# Final grain density after two-dimensional film crystallisation

An amorphous film crystallises by nucleation at random sites and lateral growth of the nuclei. The aim is the number of grains per unit area, $N$, once no amorphous area is left. Cover the text below each **Predict** prompt until you have an answer.

## Premises

1. The film is a plane, amorphous at $t=0$ and held at constant temperature. Each grain spans the film thickness, so positions are two-dimensional vectors $\mathbf x$.
2. Nuclei appear at random and independently in untransformed film, at a constant rate $J$ per unit untransformed area and unit time. They have zero initial radius.
3. A grain grows from its nucleus along straight rays at constant speed $v$. A ray stops where it meets another grain.
4. Grains neither vanish nor merge afterwards.
5. The film is large: densities are limits for area $A\to\infty$, with the ratio of rim length to area going to zero.

**Predict:** how can $J$ and $v$ combine into a number per area?

In the limit of a large film, the two-dimensional model has only $J$ and $v$ as parameters, so $N\propto J^a v^b$. The units of $J$ are 1/(length² time), those of $v$ length/time. Matching powers of length gives $-2a+b=-2$, and matching powers of time gives $-a-b=0$. Hence $a=2/3$, $b=-2/3$ and

$$N = C\,(J/v)^{2/3}.$$

The remaining task is the pure number $C$.

## Step 1: Remove the awkward condition on nucleation

Nucleation stops wherever the film has crystallised, so the nuclei depend on the earlier history. To get independent events, scatter *candidate* nuclei $(\mathbf x_i,t_i)$ over the whole plane and all times $t>0$, as a Poisson process with constant rate $J$. Accept a candidate if its site is still amorphous at $t_i$, and discard it otherwise. The accepted candidates obey premise 2.

**Predict:** if discarded candidates were also allowed to grow, would the crystallised region change?

It would not. Define the earliest possible arrival time at a point $\mathbf x$,

$$T(\mathbf x)=\min_i\left[t_i+\frac{|\mathbf x-\mathbf x_i|}{v}\right],$$

where the minimum runs over all candidates. For a given point the minimising candidate $i$ is unique with probability one.

- *The point cannot transform before $T$.* Accepted nuclei are a subset of the candidates, and their rays travel at speed $v$.
- *Candidate $i$ is accepted.* Otherwise an earlier candidate $j$ would have reached $\mathbf x_i$ by time $t_i$, so that $t_j+|\mathbf x_i-\mathbf x_j|/v\le t_i$. The triangle inequality would then give
$$t_j+\frac{|\mathbf x-\mathbf x_j|}{v}\le t_j+\frac{|\mathbf x_i-\mathbf x_j|}{v}+\frac{|\mathbf x-\mathbf x_i|}{v}\le t_i+\frac{|\mathbf x-\mathbf x_i|}{v},$$
which contradicts the unique minimum at $i$.
- *The ray from $\mathbf x_i$ to $\mathbf x$ is not blocked.* If another candidate reached a point of this ray no later than $i$ did, the same inequality, applied from that point onward, would again contradict the unique minimum.

The point $\mathbf x$ therefore transforms exactly at $T(\mathbf x)$, and all candidates may be used to calculate the amorphous fraction.

## Step 2: Find the amorphous fraction

Let $u(t)$ be the probability that a given point is still amorphous at time $t$.

**Predict:** which candidates must be absent for the point to survive?

A candidate born at $t'$ reaches the point by time $t$ if it lies within a distance $v(t-t')$. The forbidden region is thus a cone in space and time, with volume

$$V(t)=\int_0^t \pi v^2(t-t')^2\,dt'=\frac{\pi v^2t^3}{3}.$$

Divide this volume into $n$ equal cells. Each cell is empty with probability $1-JV/n$, up to terms that vanish faster than $1/n$. The cells are independent, so

$$u(t)=\lim_{n\to\infty}\left(1-\frac{JV}{n}\right)^n=e^{-JV}=\exp\left(-\frac{\pi Jv^2t^3}{3}\right).$$

Since $u\to0$ as $t\to\infty$, this limit describes the completed film.

It is convenient to define a time $\tau$ by

$$\tau=\left(\frac{3}{\pi Jv^2}\right)^{1/3},\qquad u(t)=e^{-(t/\tau)^3}.$$

## Step 3: Count the accepted nuclei

**Predict:** should the final grain density be the integral of $J$ or of $Ju(t)$?

The integral of $J$ counts all candidates and grows without bound as $Jt$. A candidate appears in area $dA$ during $dt$ with probability $J\,dA\,dt$. Whether its site is still amorphous depends on earlier candidates, which are independent of this event. The expected number accepted is therefore $Ju(t)\,dA\,dt$, and

$$N=\int_0^\infty J\,u(t)\,dt=J\int_0^\infty e^{-(t/\tau)^3}\,dt.$$

Each accepted nucleus starts at a positive distance from the existing grains, so it forms a grain of positive area. By premise 4 that grain remains, and counting accepted nuclei counts final grains.

## Step 4: Evaluate the integral

**Predict:** which substitution turns the exponential into $e^{-s}$?

Set $s=(t/\tau)^3$. Then $t=\tau s^{1/3}$ and $dt=(\tau/3)s^{-2/3}ds$, which gives

$$\int_0^\infty e^{-(t/\tau)^3}dt=\frac{\tau}{3}\int_0^\infty s^{-2/3}e^{-s}\,ds=\frac{\tau}{3}\,\Gamma\left(\tfrac13\right)=\tau\,\Gamma\left(\tfrac43\right).$$

The last equality uses $\Gamma(z+1)=z\Gamma(z)$ at $z=1/3$. Inserting $\tau$,

$$N=\Gamma\left(\tfrac43\right)J\left(\frac{3}{\pi Jv^2}\right)^{1/3}.$$

The power of $J$ is $1-1/3=2/3$ and that of $v$ is $-2/3$, as the dimensions required:

$$\boxed{N=\Gamma\left(\tfrac43\right)\left(\frac3\pi\right)^{1/3}\left(\frac Jv\right)^{2/3}}$$

The numerical prefactor is $C=$ 0.879.

## Step 5: Convert density to mean grain area

**Predict:** does the mean area require the shapes of the grains?

It does not. In the completed film, $M$ grains cover the area $A$ without overlap, and their boundaries have zero area. The mean grain area is $A/M$. The grain pattern is statistically the same everywhere and is built from a Poisson process, so the ergodic theorem gives $M/A\to N$ for a large film. Therefore

$$\bar a=\frac1N.$$

A convenient length is $\ell=\sqrt{\bar a}=N^{-1/2}$, the side of a square with the mean grain area.

## Step 6: Reduce the nucleation rate tenfold

**Predict:** if $J$ falls to $J/10$ at fixed $v$, does $N$ also fall tenfold?

The drop is smaller. Since $\tau\propto J^{-1/3}$, the film stays amorphous longer by a factor $10^{1/3}$, which leaves more time for nucleation. The product $J\tau$ then falls by

$$\frac{10}{10^{1/3}}=10^{2/3}.$$

The mean grain area rises by this factor, 4.64, and $\ell$ rises by $10^{1/3}$, or 2.15.

**Predict:** what if $v$ also falls tenfold?

The ratio $J/v$ is then unchanged, and so is $N$. The time $\tau\propto(Jv^2)^{-1/3}$ becomes ten times longer. Equal final grain densities can thus belong to different crystallisation times.

## Numerical illustration: a model Al-doped HfO₂ film

Consider a model of an HfO₂ film with and without Al doping. The undoped film has an assumed nucleation rate $J_0=$ 10⁹ cm⁻² s⁻¹ and an assumed lateral growth speed $v=$ 10 nm/s. Doping is represented by a tenfold lower nucleation rate, with $v$ assumed unchanged. The results belong to this model.

The time at which half the area has crystallised follows from $u=1/2$:

$$t_{1/2}=\tau(\ln2)^{1/3}=\left(\frac{3\ln2}{\pi Jv^2}\right)^{1/3}.$$

Inserting the two nucleation rates gives:

| Quantity | Undoped model | Al-doped model |
|---|---:|---:|
| $J$ (cm⁻² s⁻¹) | 10⁹ | 1.00 × 10⁸ |
| $N$ (cm⁻²) | 8.79 × 10⁹ | 1.89 × 10⁹ |
| $\bar a=1/N$ (nm²) | 1.14 × 10⁴ | 5.28 × 10⁴ |
| $\ell=\sqrt{\bar a}$ (nm) | 107 | 230 |
| $t_{1/2}$ (s) | 8.71 | 18.8 |

In the doped model the completed film has 1.89 × 10⁹ grains per cm², with a mean grain area of 5.28 × 10⁴ nm².

Why does a tenfold lower nucleation rate leave more than a tenth of the grains? The plot shows the number of grains per area formed up to time $t$, $J\int_0^t u(t')\,dt'$, for the two nucleation rates of the table, with $v$ fixed at 10 nm/s. The undoped curve climbs steeply and levels off early, while the doped curve climbs slowly but for longer, which makes up part of the difference.

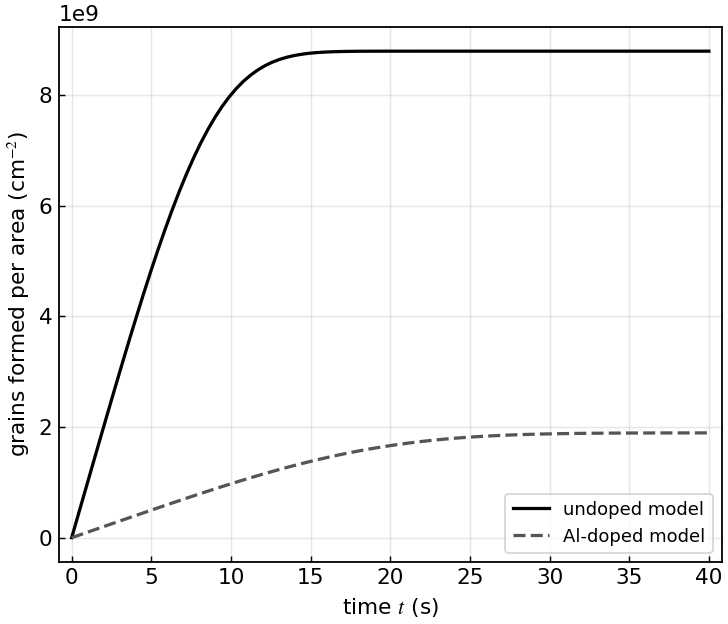

